# Electron blur by diffusion and capture: a two-mode model of a 36 nm grating

## Problem

A molecular-glass resist is exposed with a line grating of pitch $p=$ 36 nm. The resist is represented by a model medium with the following premises.

1. The medium is homogeneous, isotropic and unbounded.
2. The exposure leaves thermal electrons with number density $s(\mathbf r)$ at time $t=0$. Any displacement of an electron before it has thermalised is contained in $s$.
3. The electrons diffuse independently with a constant diffusivity $D$, and no electric field acts on them.
4. Acid generators of uniform number density $c$ capture the electrons with rate constant $k$. The density $c$ is held constant, so capture is of first order with rate $\kappa=kc$. There is no other loss of electrons until part (g).
5. Each capture makes one acid molecule at the place of capture, and the acid stays there.

The electron density $n$ and the final acid density $a$ therefore obey

$$\frac{\partial n}{\partial t}=D\nabla^2 n-\kappa n,\qquad n(\mathbf r,0)=s(\mathbf r),\qquad a(\mathbf r)=\kappa\int_0^\infty n\,dt. \tag{1}$$

The grating is the source

$$s(x)=s_0\,(1+m\cos qx),\qquad q=\frac{2\pi}{p}, \tag{2}$$

with mean density $s_0$ and $m=$ 0.6. The *modulation* of a periodic profile is (maximum − minimum)/(maximum + minimum), so the source has modulation $m$. The *modulation fraction* $M$ is the modulation of the acid divided by that of the source.

The assumed parameters are $D=$ 20 nm²/ns, $k=$ 25 nm³/ns and $c=$ 0.1 nm⁻³. All numerical results belong to the model with these parameters.

**(a)** Find the smallest set of basis functions in which Eq. (1) closes for the grating, and obtain $M$.

**(b)** Rewrite the solution as an exchange of electrons between two sites, a bright one and a dark one.

**(c)** Evaluate the model, and follow the acid image in time.

**(d)** Derive the acid kernel for an arbitrary source and compare it with the two-mode result.

**(e)** Solve a ring of $N$ lattice sites per pitch and compare it with (a).

**(f)** Treat a source of equal lines and spaces with sharp edges.

**(g)** Find the generator density needed for $M\ge M_*=$ 0.9, and the effect of a second loss that makes no acid.

## Solution

### (a) The two-mode model

Insert the trial form

$$n(x,t)=n_0(t)+n_1(t)\cos qx. \tag{3}$$

The Laplacian of a constant is zero, and $\nabla^2\cos qx=-q^2\cos qx$. The right side of Eq. (1) is thus a combination of the same two functions, and no third function is generated. Equating their coefficients gives two uncoupled equations,

$$\dot n_0=-\kappa n_0,\qquad \dot n_1=-(\kappa+Dq^2)\,n_1 .$$

With $n_0(0)=s_0$ and $n_1(0)=ms_0$ from Eq. (2), their solutions are

$$n_0=s_0\,e^{-\kappa t},\qquad n_1=ms_0\,e^{-(\kappa+Dq^2)t}. \tag{4}$$

The substitution $n=e^{-\kappa t}v$ turns Eq. (1) into the diffusion equation for $v$, whose bounded solution for given initial data is unique. Equations (3) and (4) satisfy both the differential equation and the initial condition, so they are the exact solution for the grating.

The uniform mode decays by capture. The cosine mode decays by capture and also by diffusion, which carries electrons from the maxima to the minima. Integrating each mode over time and multiplying by $\kappa$ gives

$$a(x)=s_0\left[1+m\,\frac{\kappa}{\kappa+Dq^2}\cos qx\right]. \tag{5}$$

The mean acid density is $s_0$, one molecule for each electron. The modulation of the acid is $m\kappa/(\kappa+Dq^2)$. Dividing by $m$ and introducing the capture length $L$ gives

$$\boxed{M=\frac{\kappa}{\kappa+Dq^2}=\frac{1}{1+(2\pi L/p)^2},\qquad L=\sqrt{\frac{D}{kc}}.} \tag{6}$$

The four quantities $D$, $k$, $c$ and $p$ enter $M$ through the single ratio $L/p$.

A model with one basis function has the form $n=f(t)\,s(x)$. Its acid profile is proportional to $s(x)$, which gives $M=1$ and contradicts Eq. (6) for any $D>0$. Two is therefore the smallest number of basis functions that reproduces the blur.

### (b) The same model as two sites

Call $-p/4<x<p/4$ the bright site and $p/4<x<3p/4$ the dark site. Let $P_+$ and $P_-$ be the numbers of free electrons in them, each divided by the initial number in one pitch. The integral of $\cos qx$ is $p/\pi$ over the bright half and $-p/\pi$ over the dark half, so

$$P_\pm=\frac{n_0}{2s_0}\pm\frac{n_1}{\pi s_0},\qquad P_+-P_-=\frac{2n_1}{\pi s_0}. \tag{7}$$

The diffusion flux density $-D\,\partial n/\partial x$ at $x=p/4$ is $Dqn_1$. An equal flux leaves the bright half at $x=-p/4$. In the normalisation of $P_\pm$, the net rate of transfer from bright to dark is

$$\frac{2Dqn_1}{s_0p}=\frac{Dq^2}{2}\,(P_+-P_-).$$

This has the form of hopping between two sites with the same rate $w$ in each direction, where

$$w=\frac{Dq^2}{2}=\frac{2\pi^2D}{p^2}. \tag{8}$$

The rate was obtained from the profile (3), so it applies to the source (2). Adding capture on each site gives

$$\frac{d}{dt}\begin{pmatrix}P_+\\P_-\end{pmatrix}=-K\begin{pmatrix}P_+\\P_-\end{pmatrix},\qquad K=\begin{pmatrix}\kappa+w&-w\\-w&\kappa+w\end{pmatrix}.$$

The vector $(1,1)$ is an eigenvector of $K$ with eigenvalue $\kappa$, and $(1,-1)$ is one with eigenvalue $\kappa+2w=\kappa+Dq^2$. These are the two decay rates of Eq. (4).

The shares of the acid made on the two sites are $A_\pm=\kappa\int_0^\infty P_\pm\,dt$. Both eigenvalues are positive, so $\int_0^\infty e^{-Kt}dt=K^{-1}$. With $\det K=\kappa(\kappa+2w)$,

$$\begin{pmatrix}A_+\\A_-\end{pmatrix}=\frac{1}{\kappa+2w}\begin{pmatrix}\kappa+w&w\\w&\kappa+w\end{pmatrix}\begin{pmatrix}P_+(0)\\P_-(0)\end{pmatrix}. \tag{9}$$

The matrix in Eq. (9), with its prefactor, is the blur kernel of the two-site model. Each column sums to 1, so the total is conserved, while the difference between the sites is multiplied by $\kappa/(\kappa+2w)=M$. Hence

$$P_\pm(0)=\frac12\pm\frac{m}{\pi},\qquad A_\pm=\frac12\pm\frac{mM}{\pi}. \tag{10}$$

Counting hops gives the same factor. The next event for an electron on either site is a hop with probability $\theta=w/(\kappa+w)$ and a capture with probability $1-\theta$. Capture after $j$ hops therefore has probability $(1-\theta)\theta^j$. An even $j$ puts the acid on the starting site and an odd $j$ puts it on the other, so the difference is multiplied by

$$\sum_{j=0}^\infty(-1)^j(1-\theta)\,\theta^j=\frac{1-\theta}{1+\theta}=\frac{\kappa}{\kappa+2w}=M.$$

### (c) Numbers and time course

The assumed parameters give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Capture rate | $\kappa=kc$ | 2.50 ns⁻¹ |
| Mean lifetime | $\tau=1/\kappa$ | 0.400 ns |
| Capture length | $L=\sqrt{D/\kappa}$ | 2.83 nm |
| Wavenumber | $q=2\pi/p$ | 0.175 nm⁻¹ |
| Diffusive decay rate | $Dq^2$ | 0.609 ns⁻¹ |
| Hopping rate | $w=Dq^2/2$ | 0.305 ns⁻¹ |
| Hop probability | $\theta=w/(\kappa+w)$ | 0.109 |
| Ratio of rates | $Dq^2/\kappa=q^2L^2$ | 0.244 |
| Modulation fraction | $M=1/(1+q^2L^2)$ | **0.804** |

The source modulation of 0.6 becomes an acid modulation of $mM=$ 0.482. By Eq. (10) the bright half starts with 69.1 % of the electrons and ends with 65.4 % of the acid. The net transfer to the dark half, $m(1-M)/\pi$, is 3.74 % of all electrons.

Ending the time integral in Eq. (1) at a finite $t$ gives the acid made up to that time. Its mean density is $s_0(1-e^{-\kappa t})$, and its modulation fraction is

$$M_t=\frac{\int_0^t\kappa e^{-\kappa t'}\,e^{-Dq^2t'}\,dt'}{\int_0^t\kappa e^{-\kappa t'}\,dt'}=M\,\frac{1-e^{-(\kappa+Dq^2)t}}{1-e^{-\kappa t}}. \tag{11}$$

By Eq. (4), $e^{-Dq^2t'}$ is the fraction of the modulation that the free electrons still have at time $t'$. Equation (11) is the average of this fraction over the capture times that have elapsed. Each later capture adds a smaller value to the average, so $M_t$ falls monotonically from 1 to $M$.

| Time | $t$ (ns) | Captured, $1-e^{-\kappa t}$ | Free electrons, $e^{-Dq^2t}$ | Acid, $M_t$ |
|---|---|---|---|---|
| $\tau/2$ | 0.200 | 0.393 | 0.885 | 0.946 |
| $\tau$ | 0.400 | 0.632 | 0.784 | 0.905 |
| $2\tau$ | 0.800 | 0.865 | 0.614 | 0.853 |
| $4\tau$ | 1.60 | 0.982 | 0.377 | 0.813 |
| $\infty$ | $\infty$ | 1 | 0 | 0.804 |

### (d) The general kernel and the comparison

Take any bounded source and integrate Eq. (1) over all time. The density $n$ is bounded by $e^{-\kappa t}\max s$, so the left side integrates to $-s$. The right side integrates to $(D/\kappa)\nabla^2a-a$. Thus

$$a-L^2\nabla^2a=s. \tag{12}$$

This equation is linear and invariant under translation. Its bounded solution is the convolution $a(\mathbf r)=\int G(|\mathbf r-\mathbf r'|)\,s(\mathbf r')\,d^3r'$, where $G$ vanishes at infinity and satisfies

$$G-L^2\nabla^2G=\delta(\mathbf r).$$

For $r>0$ the radial Laplacian is $\nabla^2G=(rG)''/r$, so $(rG)''=rG/L^2$. The decaying solution is $G=Ce^{-r/L}/r$. To fix $C$, integrate the equation for $G$ over a sphere about the origin and let its radius go to zero. The volume integral of $G$ vanishes in this limit, and Gauss's theorem leaves $-4\pi r^2L^2G'\to4\pi L^2C=1$. Therefore

$$\boxed{G(r)=\frac{e^{-r/L}}{4\pi L^2\,r}.} \tag{13}$$

The distance from the starting point of an electron to its acid molecule has the probability density

$$4\pi r^2G(r)=\frac{r}{L^2}\,e^{-r/L}.$$

This density integrates to 1 and has its maximum at $r=L$. The integral $\int_0^\infty r^je^{-r/L}dr=j!\,L^{j+1}$ gives the mean distance $\langle r\rangle=2L=$ 5.66 nm and the mean square $\langle r^2\rangle=6L^2$. By isotropy $\langle x^2\rangle=2L^2$, so the standard deviation across the lines is $\sqrt2\,L=$ 4 nm. The probability of capture within a distance $r$ is $1-(1+r/L)e^{-r/L}$, which reaches 1/2 at $r=$ 4.75 nm.

Convolution with an isotropic kernel multiplies $\cos qx$ by the Fourier transform $\hat G(q)=\int G\,e^{-iqx}\,d^3r$. The average of $e^{-iqx}$ over directions is $\sin(qr)/(qr)$, and so

$$\hat G(q)=\frac{1}{qL^2}\int_0^\infty e^{-r/L}\sin qr\,dr=\frac{1}{qL^2}\,\frac{q}{q^2+L^{-2}}=\frac{1}{1+q^2L^2}. \tag{14}$$

**The general kernel and the two-mode model give the same modulation fraction at every pitch.** The constant and the cosine are eigenfunctions of the convolution, with eigenvalues $\hat G(0)=1$ and $\hat G(q)=M$. These are also the two eigenvalues of the kernel in Eq. (9). Conversely, an integrable function is fixed by its Fourier transform, so Eq. (6), known for all $p$, determines Eq. (13). Both results hold under premises 1 to 5, with no restriction on $L/p$.

For a source that depends on $x$ alone, the kernel may be integrated over the plane at fixed $x$. With $\rho$ the radius in that plane, $r^2=x^2+\rho^2$ and $\rho\,d\rho=r\,dr$, which gives

$$g(x)=\int_{|x|}^\infty 2\pi r\,G(r)\,dr=\frac{e^{-|x|/L}}{2L}.$$

The integral of $g(x)\cos qx$ over all $x$ is again $1/(1+q^2L^2)$.

The variance $2L^2$ does not suffice to fix $M$. If every electron were captured at the same time $\tau$, free diffusion would give a Gaussian kernel with the same variance, $2D\tau=2L^2$, and the modulation fraction $e^{-q^2L^2}$. Since $e^y>1+y$ for $y>0$, this is smaller than the value in Eq. (6), which averages over exponentially distributed capture times.

| Pitch (nm) | $q^2L^2$ | Kernel (13) | Gaussian of equal variance |
|---|---|---|---|
| 72 | 0.0609 | 0.943 | 0.941 |
| 36 | 0.244 | 0.804 | 0.784 |
| 18 | 0.975 | 0.506 | 0.377 |
| 12 | 2.19 | 0.313 | 0.112 |

By Eq. (6), half of the modulation is kept at the pitch $2\pi L=$ 17.8 nm.

### (e) A ring of $N$ sites

Place $N$ sites at $x_j=j\Delta$ with $\Delta=p/N$, and identify site $N$ with site 0. Take $N$ even, so that both the maximum and the minimum of the source lie on sites. An electron hops to each neighbour at the rate $D/\Delta^2$, which makes the variance of its displacement grow as $2Dt$. The site densities $\nu_j$ obey

$$\dot\nu_j=\frac{D}{\Delta^2}\,(\nu_{j+1}-2\nu_j+\nu_{j-1})-\kappa\nu_j .$$

The identity

$$\cos q(x+\Delta)-2\cos qx+\cos q(x-\Delta)=-4\sin^2(q\Delta/2)\cos qx$$

shows that the sampled cosine is again a mode. Its diffusive decay rate is $(4D/\Delta^2)\sin^2(\pi/N)$ in place of $Dq^2$. The time integration of part (a) then gives

$$M_N=\frac{1}{1+q^2L^2\sigma_N^2},\qquad \sigma_N=\frac{\sin(\pi/N)}{\pi/N}. \tag{15}$$

Because $0<\sigma_N<1$, every such ring keeps more modulation than the continuum. As $N\to\infty$, $\sigma_N\to1$ and $M_N\to M$.

| $N$ | $\sigma_N^2$ | $M_N$ | $M_N/M-1$ (%) |
|---|---|---|---|
| 2 | 0.405 | 0.910 | 13.2 |
| 4 | 0.811 | 0.835 | 3.85 |
| 8 | 0.950 | 0.812 | 0.997 |
| 16 | 0.987 | 0.806 | 0.251 |

For $N=2$ the two neighbours of a site coincide, so the total hopping rate is $2D/(p/2)^2=8D/p^2$ and $M_2=1/(1+16L^2/p^2)$. This rate is $4/\pi^2$ times the rate in Eq. (8). Two sites thus reproduce Eq. (6) when their hopping rate is taken from the flux of the cosine profile, as in part (b), and give too large a fraction when it is taken from the lattice spacing.

### (f) Equal lines and spaces

Let the source be $s_0(1+m)$ in the bright half and $s_0(1-m)$ in the dark half. Its modulation is still $m$. By symmetry, $a-s_0$ is even about $x=0$ and odd about the edge $x=p/4$, where it vanishes. The solution of Eq. (12) in the bright half is then

$$a(x)=s_0\left[1+m\left(1-\frac{\cosh(x/L)}{\cosh(p/4L)}\right)\right],\qquad |x|\le\frac p4.$$

In the dark half $a(x)=2s_0-a(p/2-x)$, which makes both $a$ and its slope continuous at the edge. The maximum lies at $x=0$ and the minimum at $x=p/2$, so the modulation fraction is

$$M_{\rm sq}=1-\frac{1}{\cosh(p/4L)}. \tag{16}$$

Here $p/4L=$ 3.18 and $M_{\rm sq}=$ 0.917, which exceeds the value 0.804 for the cosine source.

The same result follows from one cosine mode for each harmonic. The Fourier series of the source is

$$s=s_0\left[1+\frac{4m}{\pi}\sum_{j=0}^\infty\frac{(-1)^j}{2j+1}\cos\big((2j+1)qx\big)\right].$$

Multiplying each harmonic by its own factor from Eq. (14) and setting $x=0$ gives

$$M_{\rm sq}=\frac4\pi\sum_{j=0}^\infty\frac{(-1)^j}{(2j+1)\left[1+(2j+1)^2q^2L^2\right]}. \tag{17}$$

The terms alternate in sign and decrease in magnitude, so successive partial sums bracket the limit. The first three are 1.02, 0.891 and 0.927. Equation (6) is thus the fraction kept by the Fourier component of period $p$, and the modulation of a profile with further components follows from their sum.

How fine can the pitch be before the blur removes the modulation? The plot shows the modulation fraction against $p$ at fixed $L=$ 2.83 nm: the cosine source keeps half of its modulation at $p=2\pi L=$ 17.8 nm, and equal lines and spaces keep more than the cosine at every pitch. The Gaussian kernel of equal variance from part (d) is close to Eq. (6) at the given pitch of 36 nm and above, but falls far below it at fine pitches.

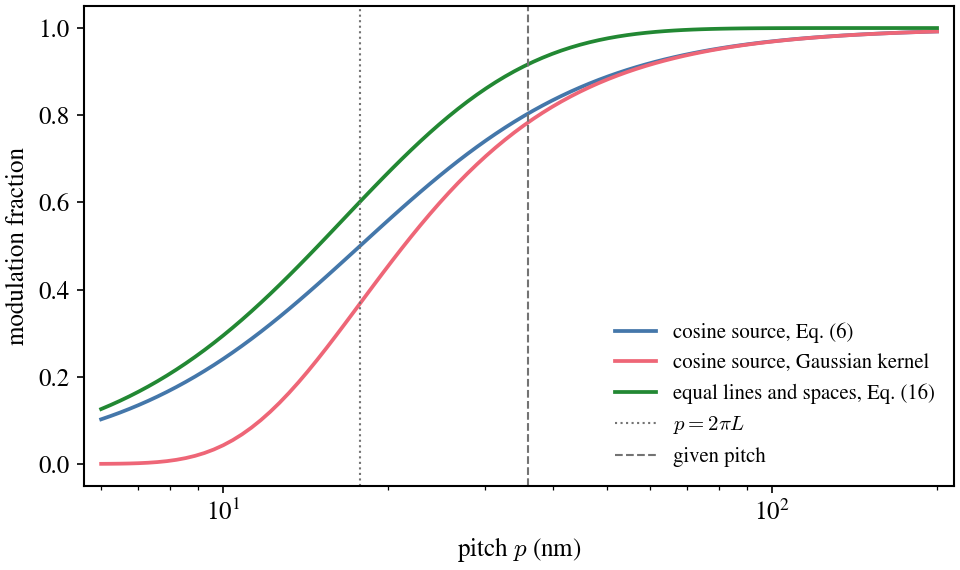

### (g) Generator density and a competing loss

Hold $D$ and $k$ fixed and return to the cosine source. By Eq. (6), the condition $M\ge M_*$ is equivalent to $kc\,(1-M_*)\ge M_*Dq^2$, that is,

$$c\ge c_*=\frac{4\pi^2D}{kp^2}\,\frac{M_*}{1-M_*}. \tag{18}$$

For $M_*=$ 0.9 this gives $c_*=$ 0.219 nm⁻³, which is 2.19 times the assumed density. The capture length is then 1.91 nm. Since $c_*\propto p^{-2}$, halving the pitch requires four times the generator density for the same modulation fraction.

Now add a uniform first-order loss of rate $\kappa'$ that makes no acid, with the assumed value $\kappa'=$ 1 ns⁻¹. Both decay rates in Eq. (4) increase by $\kappa'$, while acid is still made at the rate $\kappa n$. Equation (5) becomes

$$a(x)=s_0\left[\frac{\kappa}{\kappa+\kappa'}+m\,\frac{\kappa}{\kappa+\kappa'+Dq^2}\cos qx\right]=Ys_0\,(1+mM'\cos qx),$$

where

$$Y=\frac{\kappa}{\kappa+\kappa'},\qquad L'=\sqrt{\frac{D}{\kappa+\kappa'}},\qquad M'=\frac{1}{1+q^2L'^2}. \tag{19}$$

The factor $Y$ is the acid yield per electron. Equation (12) becomes $a-L'^2\nabla^2a=Ys$, so the kernel is $Y$ times Eq. (13) with $L'$ in place of $L$. The blur length is set by the total loss rate, and it equals $\sqrt{D/(kc)}$ when $\kappa'=0$.

The model gives $Y=$ 0.714, $L'=$ 2.39 nm and $M'=$ 0.852. The amplitude of the acid grating, in units of $ms_0$, is $YM'=\kappa/(\kappa+\kappa'+Dq^2)$, which falls from 0.804 to 0.608. A competing loss therefore raises the modulation fraction and lowers the amplitude, whereas a higher generator density raises both.